# The O(4) dynamical symmetry of the U(4) vibron model

The vibron model describes the rotations and vibrations of a diatomic molecule by a fixed number $N$ of bosons distributed over four modes. For a Hamiltonian built from the invariants of the chain U(4) ⊃ O(4) ⊃ O(3), the spectrum can be found in closed form. We find it twice: first by operator algebra and state counting, then by separating a differential equation in four dimensions. At each **Predict** prompt, work out an answer before reading on.

## 1. The model and the claim

Take four boson modes with

$$[b_\alpha,b_\beta^\dagger]=\delta_{\alpha\beta},\qquad [b_\alpha,b_\beta]=0,\qquad b_\alpha|0\rangle=0 .$$

Greek indices run from 1 to 4 and Latin vector indices from 1 to 3. The modes $b_1,b_2,b_3$ are the Cartesian components of a vector (the $p$ boson), and $b_4$ is a scalar (the $s$ boson). The sixteen products $b_\alpha^\dagger b_\beta$ generate U(4). They conserve the number operator $\hat N=\sum_\alpha b_\alpha^\dagger b_\alpha$, and we work in the space where it has the fixed value $N$.

The six Hermitian combinations

$$\Lambda_{\alpha\beta}=-i\,(b_\alpha^\dagger b_\beta-b_\beta^\dagger b_\alpha),\qquad \alpha<\beta,$$

generate O(4), with $\Lambda_{\beta\alpha}=-\Lambda_{\alpha\beta}$. Group names refer here to Lie algebras, so O(4) and SO(4) are not distinguished. Arrange the generators as two vectors,

$$\mathbf L=(\Lambda_{23},\Lambda_{31},\Lambda_{12}),\qquad \mathbf D=(\Lambda_{14},\Lambda_{24},\Lambda_{34}).$$

The vector $\mathbf L$ generates O(3) and is the angular momentum of the molecule in units of $\hbar$. The Hamiltonian is

$$H=E_0+A\,C+B\,\mathbf L^2,\qquad C=\sum_{\alpha<\beta}\Lambda_{\alpha\beta}^2=\mathbf L^2+\mathbf D^2. \tag{1}$$

Energies are divided by $hc$ throughout, so the real constants $E_0$, $A$ and $B$ are wavenumbers. A *dynamical symmetry* means that $H$ is built from the invariants (Casimir operators) of a chain of nested algebras. Here $C$ belongs to O(4), $\mathbf L^2$ belongs to O(3), and any function of $N$ is absorbed in $E_0$.

The claim is that the eigenvalues are

$$E=E_0+A\,w(w+2)+B\,L(L+1), \tag{2}$$

$$w=N,\,N-2,\,\ldots,\,1\text{ or }0,\qquad L=0,1,\ldots,w, \tag{3}$$

and that each pair $(w,L)$ occurs once, with its $2L+1$ values of the projection $m$. A derivation must therefore supply the eigenvalue of $C$, the allowed $w$ at given $N$, and the allowed $L$ at given $w$.

## 2. First route: operator algebra and counting

### Step 1. Split O(4) into two angular momenta

The boson rules give

$$[b_\alpha^\dagger b_\beta,\,b_\gamma^\dagger b_\delta]=\delta_{\beta\gamma}\,b_\alpha^\dagger b_\delta-\delta_{\alpha\delta}\,b_\gamma^\dagger b_\beta .$$

For example, $[D_1,D_2]=b_1^\dagger b_2-b_2^\dagger b_1=iL_3$. The full set, with a sum over $k$, is

$$[L_i,L_j]=i\epsilon_{ijk}L_k,\quad [L_i,D_j]=i\epsilon_{ijk}D_k,\quad [D_i,D_j]=i\epsilon_{ijk}L_k .$$

> **Predict.** Which two linear combinations of $\mathbf L$ and $\mathbf D$ commute with each other?

Take the half sum and the half difference,

$$\mathbf J=\tfrac12(\mathbf L+\mathbf D),\qquad \mathbf K=\tfrac12(\mathbf L-\mathbf D).$$

In $[J_i,K_j]$ the four terms are $\tfrac14 i\epsilon_{ijk}(L_k-D_k+D_k-L_k)=0$. In $[J_i,J_j]$ they add to $i\epsilon_{ijk}J_k$, and likewise $[K_i,K_j]=i\epsilon_{ijk}K_k$. Thus $\mathbf J$ and $\mathbf K$ are two independent angular momenta, and

$$\mathbf L=\mathbf J+\mathbf K,\qquad C=2(\mathbf J^2+\mathbf K^2). \tag{4}$$

By angular momentum theory, the states fall into multiplets $(j,j')$ of dimension $(2j+1)(2j'+1)$. Each multiplet is generated by lowering from a top state, which is annihilated by $J_+=J_1+iJ_2$ and $K_+=K_1+iK_2$ and has $J_3=j$, $K_3=j'$. Finding the multiplets means finding their top states.

### Step 2. Find one top state

The generators act on a creation operator as

$$[\Lambda_{\alpha\beta},b_\gamma^\dagger]=-i\,(\delta_{\beta\gamma}b_\alpha^\dagger-\delta_{\alpha\gamma}b_\beta^\dagger). \tag{5}$$

For $b_\pm^\dagger=(b_1^\dagger\pm ib_2^\dagger)/\sqrt2$ this gives $[L_3,b_\pm^\dagger]=\pm b_\pm^\dagger$ and $[D_3,b_\pm^\dagger]=0$. The operators $b_3^\dagger$ and $b_4^\dagger$ commute with $L_3$. Each boson therefore contributes $+1$, $-1$ or $0$ to $L_3$.

> **Predict.** Among the states of $w$ bosons, which has the largest $L_3$? What do $J_+$ and $K_+$ do to it?

The state is $(b_+^\dagger)^w|0\rangle$, with $L_3=w$ and $D_3=0$, so that $J_3=K_3=w/2$. Either raising operator would increase $L_3=J_3+K_3$ by one while keeping the boson number. No state of $w$ bosons has $L_3=w+1$, so both annihilate it. It is the top state of a multiplet with $j=j'=w/2$, and Eq. (4) gives

$$C=4\cdot\frac w2\left(\frac w2+1\right)=w(w+2).$$

The multiplet has $(w+1)^2$ states. Because $\mathbf L=\mathbf J+\mathbf K$, the Clebsch–Gordan series for two angular momenta $w/2$ gives $L=0,1,\ldots,w$, each once.

### Step 3. Add bosons without changing the multiplet

Setting $w=N$ gives one multiplet of the $N$-boson space. To build others, we need an operator that adds bosons and commutes with every $\Lambda_{\alpha\beta}$.

> **Predict.** What is the simplest such operator, and how many bosons does it add?

It is the four-dimensional scalar product

$$P^\dagger=\sum_\gamma b_\gamma^\dagger b_\gamma^\dagger ,$$

which adds two. Indeed, Eq. (5) gives $[\Lambda_{\alpha\beta},P^\dagger]=-2i\,(b_\alpha^\dagger b_\beta^\dagger-b_\beta^\dagger b_\alpha^\dagger)=0$. Consequently

$$(P^\dagger)^v\,(b_+^\dagger)^w|0\rangle,\qquad N=w+2v,\quad v=0,1,2,\ldots \tag{6}$$

is again a top state with $j=j'=w/2$. It does not vanish, because it is a nonzero polynomial in creation operators acting on the vacuum. At fixed $N$ we now have a multiplet for each of $w=N,N-2,\ldots$, down to 1 or 0.

### Step 4. Show that nothing is missing

Multiplets with different $w$ are orthogonal, since they belong to different eigenvalues of the Hermitian operator $C$.

> **Predict.** How can you exclude further multiplets, such as those with $j\ne j'$, without searching for them?

Count states. The number of ways to put $N$ bosons into four modes is

$$d_N=\tfrac16(N+1)(N+2)(N+3).$$

Subtraction gives

$$d_N-d_{N-2}=\tfrac16(N+1)\big[(N+2)(N+3)-N(N-1)\big]=(N+1)^2 .$$

Starting from $d_0=1$ or $d_1=4$, induction yields

$$d_N=(N+1)^2+(N-1)^2+\cdots=\sum_{w=N,N-2,\ldots}(w+1)^2 .$$

The multiplets built on the states (6) fill the whole space. In each of them $C=w(w+2)$ and $\mathbf L^2=L(L+1)$ with $L=0,\ldots,w$. Inserting these values in Eq. (1) proves Eqs. (2) and (3).

### A check with two bosons

Expanding the squares in $C$ gives

$$C=\sum_{\alpha,\beta}\big(b_\alpha^\dagger b_\beta b_\beta^\dagger b_\alpha-b_\alpha^\dagger b_\beta b_\alpha^\dagger b_\beta\big).$$

The first sum is $\hat N(\hat N+3)$ and the second is $P^\dagger P+\hat N$, where $P=\sum_\gamma b_\gamma b_\gamma$. Hence

$$C=\hat N(\hat N+2)-P^\dagger P. \tag{7}$$

For $N=2$ there are two states with $L=0$:

$$|s\rangle=\frac{(b_4^\dagger)^2}{\sqrt2}|0\rangle,\qquad |p\rangle=\frac{1}{\sqrt6}\sum_{i=1}^3(b_i^\dagger)^2|0\rangle .$$

> **Predict.** Which eigenvalues must $C$ have in this pair of states?

Equation (3) allows $w=2$ and $w=0$, so they must be 8 and 0. Directly, $P|s\rangle=\sqrt2\,|0\rangle$ and $P|p\rangle=\sqrt6\,|0\rangle$, and Eq. (7) gives

$$C=\begin{pmatrix}6&-2\sqrt3\\-2\sqrt3&2\end{pmatrix}. \tag{8}$$

The trace is 8 and the determinant is 0, as required.

## 3. Second route: separation in hyperspherical coordinates

This route starts again from Eq. (1) and uses no result of Section 2.

### Step 1. Turn the bosons into differential operators

Introduce four dimensionless auxiliary coordinates $x_\alpha$, write $\partial_\alpha=\partial/\partial x_\alpha$, and set

$$b_\alpha=\frac{x_\alpha+\partial_\alpha}{\sqrt2},\qquad b_\alpha^\dagger=\frac{x_\alpha-\partial_\alpha}{\sqrt2}.$$

These operators obey the boson rules. With $\rho^2=\sum_\alpha x_\alpha^2$ and the four-dimensional Laplacian $\nabla^2$,

$$\hat N+2=\tfrac12(-\nabla^2+\rho^2),\qquad \Lambda_{\alpha\beta}=-i\,(x_\alpha\partial_\beta-x_\beta\partial_\alpha). \tag{9}$$

The $N$-boson space is therefore one degenerate level of a four-dimensional isotropic oscillator. The vacuum is proportional to $e^{-\rho^2/2}$. Applying creation operators shows that every state of the level is a polynomial times this Gaussian, and this property will serve as the boundary condition.

> **Predict.** Each $\Lambda_{\alpha\beta}$ generates a rotation, which leaves $\rho$ unchanged. Which part of $\nabla^2$ should $C$ be?

It should be the angular part. To see this, use $\sum_\alpha x_\alpha\partial_\alpha=\rho\partial_\rho$ in

$$C=\sum_{\alpha,\beta}\big(x_\alpha\partial_\beta\,x_\beta\partial_\alpha-x_\alpha\partial_\beta\,x_\alpha\partial_\beta\big).$$

The first sum is $(\rho\partial_\rho)^2+3\rho\partial_\rho$ and the second is $\rho^2\nabla^2+\rho\partial_\rho$. Solving for the Laplacian gives

$$\nabla^2=\partial_\rho^2+\frac3\rho\,\partial_\rho-\frac{C}{\rho^2}. \tag{10}$$

### Step 2. Choose coordinates that follow the chain

Describe $(x_1,x_2,x_3)$ by spherical coordinates $(r,\theta,\phi)$, and put

$$r=\rho\sin\chi,\qquad x_4=\rho\cos\chi,\qquad 0\le\chi\le\pi .$$

The three-dimensional Laplacian, with the fourth coordinate added, gives

$$\nabla^2=\partial_r^2+\partial_4^2+\frac2r\,\partial_r-\frac{\mathbf L^2}{r^2}.$$

In the $(x_4,r)$ half plane, $\rho$ and $\chi$ are plane polar coordinates, so

$$\partial_r^2+\partial_4^2=\partial_\rho^2+\frac1\rho\partial_\rho+\frac1{\rho^2}\partial_\chi^2,\qquad \partial_r=\sin\chi\,\partial_\rho+\frac{\cos\chi}{\rho}\,\partial_\chi .$$

Substituting and comparing with Eq. (10), we obtain

$$C=-\partial_\chi^2-2\cot\chi\,\partial_\chi+\frac{\mathbf L^2}{\sin^2\chi}. \tag{11}$$

These forms show that $\hat N$, $C$, $\mathbf L^2$ and $L_3$ commute. Their joint eigenfunctions separate as $R(\rho)f(\chi)Y_{Lm}(\theta,\phi)$, where the spherical harmonic $Y_{Lm}$ replaces $\mathbf L^2$ by $L(L+1)$.

### Step 3. Quantise the angular equation

Call the eigenvalue of $C$ $\lambda$. The part of a polynomial in $x_1,x_2,x_3$ that is proportional to $Y_{Lm}$ is $r^LY_{Lm}$ times a polynomial in $r^2$. At fixed $\rho$, both $r^2$ and $x_4$ are polynomials in $z=\cos\chi$. Hence

$$f=\sin^L\!\chi\;g(z)$$

with a polynomial $g$. When Eq. (11) acts on this form, the singular terms combine as $L(L+1)(1-\cos^2\chi)/\sin^2\chi=L(L+1)$. Differentiating $\sin^L\chi$ twice supplies a further term $L$, and we are left with

$$(1-z^2)\,g''-(2L+3)\,z\,g'+\big[\lambda-L(L+2)\big]g=0 .$$

Insert $g=\sum_k g_kz^k$ and collect the coefficient of $z^k$:

$$(k+1)(k+2)\,g_{k+2}=\big[(k+L)(k+L+2)-\lambda\big]\,g_k. \tag{12}$$

> **Predict.** If $g$ has degree $n$, what is $\lambda$? What restriction on $L$ follows?

With $g_n\ne0$ and $g_{n+2}=0$, the bracket must vanish at $k=n$. Defining $w=n+L$, we find

$$\lambda=w(w+2).$$

Since $n\ge0$, a given $w$ admits $L=0,1,\ldots,w$. The bracket increases strictly with $k$, so it has no second zero at which the coefficients of the opposite parity could terminate. Those coefficients must vanish, and there is one polynomial, up to a factor, for each pair $(w,L)$.

For example, $w=3$ and $L=1$ give $n=2$ and $\lambda=15$. Equation (12) gives $g_2=-6g_0$, so $f\propto\sin\chi\,(1-6\cos^2\chi)$.

### Step 4. Quantise the radial equation

The boson number has not yet entered. Equations (9) and (10) bring it in through

$$-R''-\frac3\rho R'+\left[\frac{w(w+2)}{\rho^2}+\rho^2\right]R=2(N+2)\,R. \tag{13}$$

> **Predict.** With which power of $\rho$ does $R$ begin, and in what steps do the powers rise?

A lowest power $\rho^\sigma$ requires $\sigma(\sigma+2)=w(w+2)$, so $\sigma=w$ or $\sigma=-w-2$. A polynomial times a Gaussian selects $\sigma=w$. The equation links powers that differ by two, so we put

$$R=\rho^w e^{-t/2}F(t),\qquad t=\rho^2 .$$

For $u=e^{-t/2}F$, Eq. (13) becomes $4t\,u''+4(w+2)u'+[2(N+2)-t]u=0$, with primes now denoting derivatives in $t$. Removing the exponential leaves Kummer's equation,

$$tF''+(w+2-t)F'+\tfrac12(N-w)F=0 .$$

The coefficients of $F=\sum_kF_kt^k$ obey

$$(k+1)(k+w+2)\,F_{k+1}=\big[k-\tfrac12(N-w)\big]F_k. \tag{14}$$

The series is a polynomial if and only if $\tfrac12(N-w)$ is a non-negative integer $v$, which is then its degree. Thus $w=N-2v$, with one radial function for each $w\ge0$ of this form.

Commuting Hermitian operators have a complete set of joint eigenfunctions in the finite-dimensional level, and we have found all of them. Inserting their eigenvalues in Eq. (1) proves Eqs. (2) and (3) a second time. The integer $v$, which counted boson pairs on the first route, is here the degree of the radial polynomial.

## 4. Reading the spectrum as a Morse rovibrator

From here on, assume $A<0$ and $B>0$. The lowest level then has $w=N$ and $L=0$, so $v=(N-w)/2$ counts upward from the ground state. Expanding,

$$w(w+2)=(N-2v)(N-2v+2)=N(N+2)-4\big[(N+1)v-v^2\big].$$

With $E_0'=E_0+AN(N+2)$, the term values above the ground level are

$$T(v,L)=E-E_0'=-4A\big[(N+1)v-v^2\big]+B\,L(L+1), \tag{15}$$

where $v=0,1,\ldots,\lfloor N/2\rfloor$ and $L=0,1,\ldots,N-2v$. The symbol $\lfloor N/2\rfloor$ means the integer part of $N/2$.

Define vibrational constants by the Morse form

$$G(v)=\omega_e\left(v+\tfrac12\right)-\omega_ex_e\left(v+\tfrac12\right)^2 .$$

> **Predict.** Is $\omega_e$ equal to $-4A(N+1)$, the coefficient of $v$ in Eq. (15)?

It is not, because the square also contains a term linear in $v$:

$$G(v)-G(0)=(\omega_e-\omega_ex_e)\,v-\omega_ex_e\,v^2 .$$

Matching both coefficients with Eq. (15) gives

$$\boxed{\;\omega_ex_e=-4A,\qquad \omega_e=-4A(N+2)\;} \tag{16}$$

and $T(v,L)=G(v)-G(0)+BL(L+1)$. The ratio $\omega_e/\omega_ex_e$ is the integer $N+2$, and every vibrational level carries the same rotational constant $B$.

### The Morse potential from a change of coordinate

Multiply Eq. (13) by $\rho^2$ and set $R=\psi/\rho$. The derivative terms obey

$$\big[(\rho\partial_\rho)^2+2\rho\partial_\rho\big]\frac\psi\rho=\frac1\rho\big[(\rho\partial_\rho)^2-1\big]\psi ,$$

and $w(w+2)+1=(w+1)^2$, so

$$-(\rho\partial_\rho)^2\psi+\big[\rho^4-2(N+2)\rho^2\big]\psi=-(w+1)^2\psi .$$

> **Predict.** Which coordinate turns $\rho\partial_\rho$ into a plain derivative? What do $\rho^2$ and $\rho^4$ become?

A logarithmic coordinate does so, and the two powers become exponentials. Put $\rho^2=(N+2)e^{-\xi}$, so that $\rho\partial_\rho=-2\partial_\xi$. Adding $(N+2)^2\psi$ to both sides completes the square:

$$-4\,\frac{d^2\psi}{d\xi^2}+(N+2)^2\big(1-e^{-\xi}\big)^2\psi=\big[(N+2)^2-(w+1)^2\big]\psi. \tag{17}$$

The roles of the two quantum numbers have been exchanged: $N$ now fixes the potential and $w$ fixes the eigenvalue.

Write $\xi=aq$, where $q$ is a bond displacement taken over the whole real line, and multiply by $-A$. The result is the Schrödinger equation for a reduced mass $\mu$ in the Morse potential $V_0(1-e^{-aq})^2$, provided that

$$\frac{\hbar^2a^2}{2\mu hc}=-4A,\qquad V_0=-A(N+2)^2. \tag{18}$$

Its eigenvalues, measured from the bottom of the well, are

$$-A\big[(N+2)^2-(N-2v+1)^2\big]=-4A\Big[(N+2)\big(v+\tfrac12\big)-\big(v+\tfrac12\big)^2\Big].$$

This is $G(v)$ with the constants (16), including the zero-point term.

> **Predict.** Does this Morse well have bound states that the boson model lacks?

It has none. Any eigenvalue below the dissociation limit can be written as in Eq. (17) with a real $w>-1$. Decay at $q\to+\infty$ selects $\psi=\rho^{w+1}e^{-t/2}F(t)$, with $F$ given by Eq. (14). A non-terminating Kummer series grows like $e^t$ times a power of $t$, so decay at $q\to-\infty$ forces $w=N-2v$ with a non-negative integer $v$. The condition $w>-1$ then gives $v\le\lfloor N/2\rfloor$, the same list as before.

## 5. Term values for a model of the N₂ kind

Take two atoms with a given mass of 14 amu each, so that $\mu$ is 7.0 amu. Assume the model parameters $N$ = 160, $A$ = −3.6 cm⁻¹ and $B$ = 2 cm⁻¹. All the numbers that follow belong to this model.

Equation (16) gives $\omega_e$ = 2332.8 cm⁻¹ and $\omega_ex_e$ = 14.4 cm⁻¹. The equivalent Morse well of Eq. (18) has the depth $V_0$ = 94478 cm⁻¹ and the range parameter $a$ = 2.45 Å⁻¹. Its zero-point term is $G(0)$ = 1162.8 cm⁻¹.

> **Predict.** How does the spacing $\Delta_v=T(v+1,0)-T(v,0)$ depend on $w$?

Equation (15) gives $\Delta_v=-4A(N-2v)=-4Aw$. The spacing is proportional to the O(4) label of the lower level and falls by 28.8 cm⁻¹ at each step. The table lists term values and spacings in cm⁻¹.

| $v$ | $w$ | $T(v,0)$ | $T(v,1)$ | $T(v,2)$ | $\Delta_v$ |
|---|---|---|---|---|---|
| 0 | 160 | 0 | 4.0 | 12.0 | 2304.0 |
| 1 | 158 | 2304.0 | 2308.0 | 2316.0 | 2275.2 |
| 2 | 156 | 4579.2 | 4583.2 | 4591.2 | 2246.4 |

> **Predict.** How many rotational levels belong to the highest vibrational level, and how far below the Morse limit does it lie?

Since $N$ is even, the highest level has $v$ = 80 and $w=0$, so it carries the single value $L=0$. Equation (17) gives the binding energy $V_0-G(v)=-A(w+1)^2$, which for this level is 3.6 cm⁻¹.

The plot below shows $G(v)$ for $N$ = 160 and $A$ = −3.6 cm⁻¹, drawn as a continuous curve through the levels at integer $v$. It follows the harmonic term $\omega_e(v+\tfrac12)$ at small $v$ and then bends away, because the spacing $\Delta_v=-4Aw$ shrinks with $w$. The curve flattens just under the Morse limit $V_0$ = 94478 cm⁻¹, where the spectrum ends at $v$ = 80 and $w=0$.

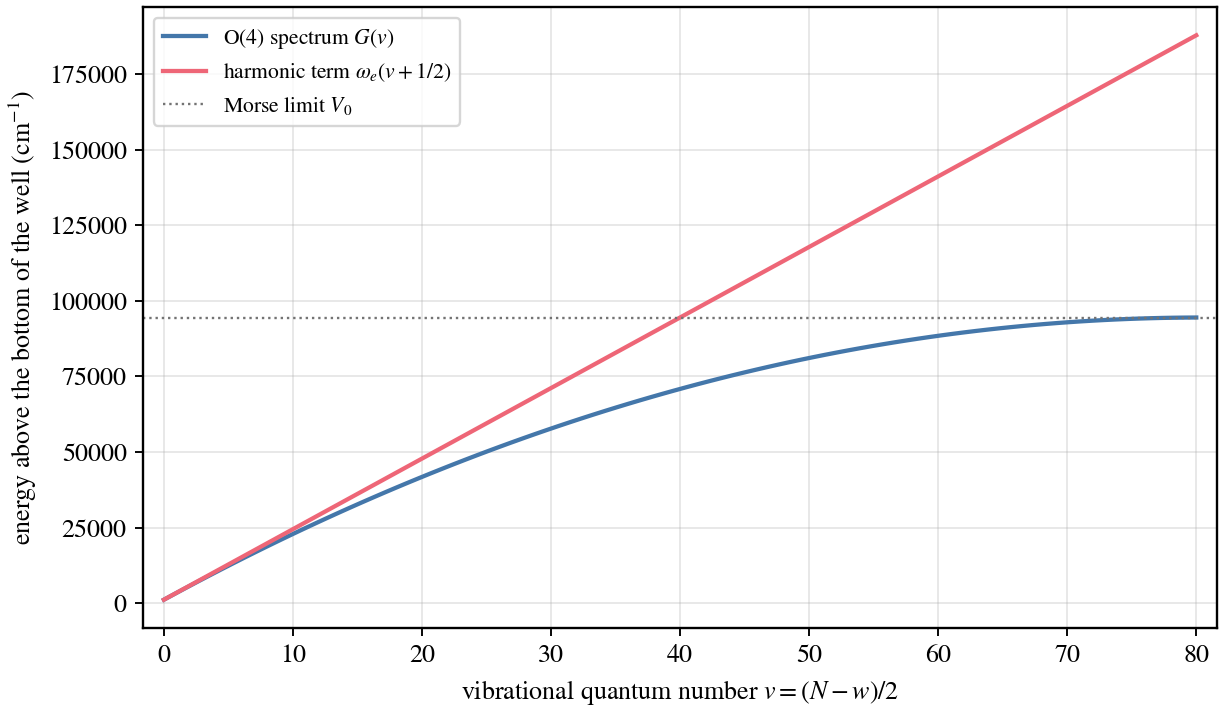

## 6. What each route assumes

**Both routes** assume four boson modes, a fixed non-negative integer $N$, and the Hamiltonian (1) with constant coefficients. Equations (2) and (3) hold for either sign of $A$ and $B$. The states counted are those of the four modes; nuclear spin and the exchange of identical nuclei are not included in the model.

**The first route** uses the commutation rules, the vacuum and a positive scalar product. It takes from angular momentum theory the structure of multiplets and the Clebsch–Gordan series. It needs no coordinates and no boundary conditions. Its proof of completeness is the count $d_N$, which relies on the particles being bosons.

**The second route** represents the same operators on square-integrable functions of four auxiliary coordinates. It uses the completeness of the spherical harmonics and the polynomial-times-Gaussian form of the oscillator states. It needs neither the splitting into $\mathbf J$ and $\mathbf K$ nor the count $d_N$. The ranges of $L$ and $w$ come from the termination of the two series (12) and (14), which also supply the wavefunctions.

**The Morse reading** adds $A<0$, the choice $B>0$ for the ordering of rotational levels, and a displacement $q$ that covers the whole line. The rotational energy remains the separate term $BL(L+1)$ with $L\le N-2v$. The change of coordinate relates equations and eigenvalues but changes the scalar product: the oscillator norm is $\int R^2\rho^3\,d\rho$, whereas $\int\psi^2\,d\xi=2\int R^2\rho\,d\rho$.

> **Predict.** Add to Eq. (1) a term $\varepsilon\hat n_p$, with $\varepsilon\ne0$ and $\hat n_p=\sum_{i=1}^3b_i^\dagger b_i$. Which of the labels $N$, $w$ and $L$ survive?

The operator $\hat n_p$ conserves the boson number and is a scalar under rotations, so $N$ and $L$ survive. For $N=2$, in the basis $|s\rangle,|p\rangle$, it is the diagonal matrix with entries 0 and 2, which does not commute with the matrix (8). The two energy eigenstates with $N=2$ and $L=0$ therefore have no definite $w$. Both derivations of Eq. (2) rest on the premise that $H$ commutes with the O(4) invariant $C$.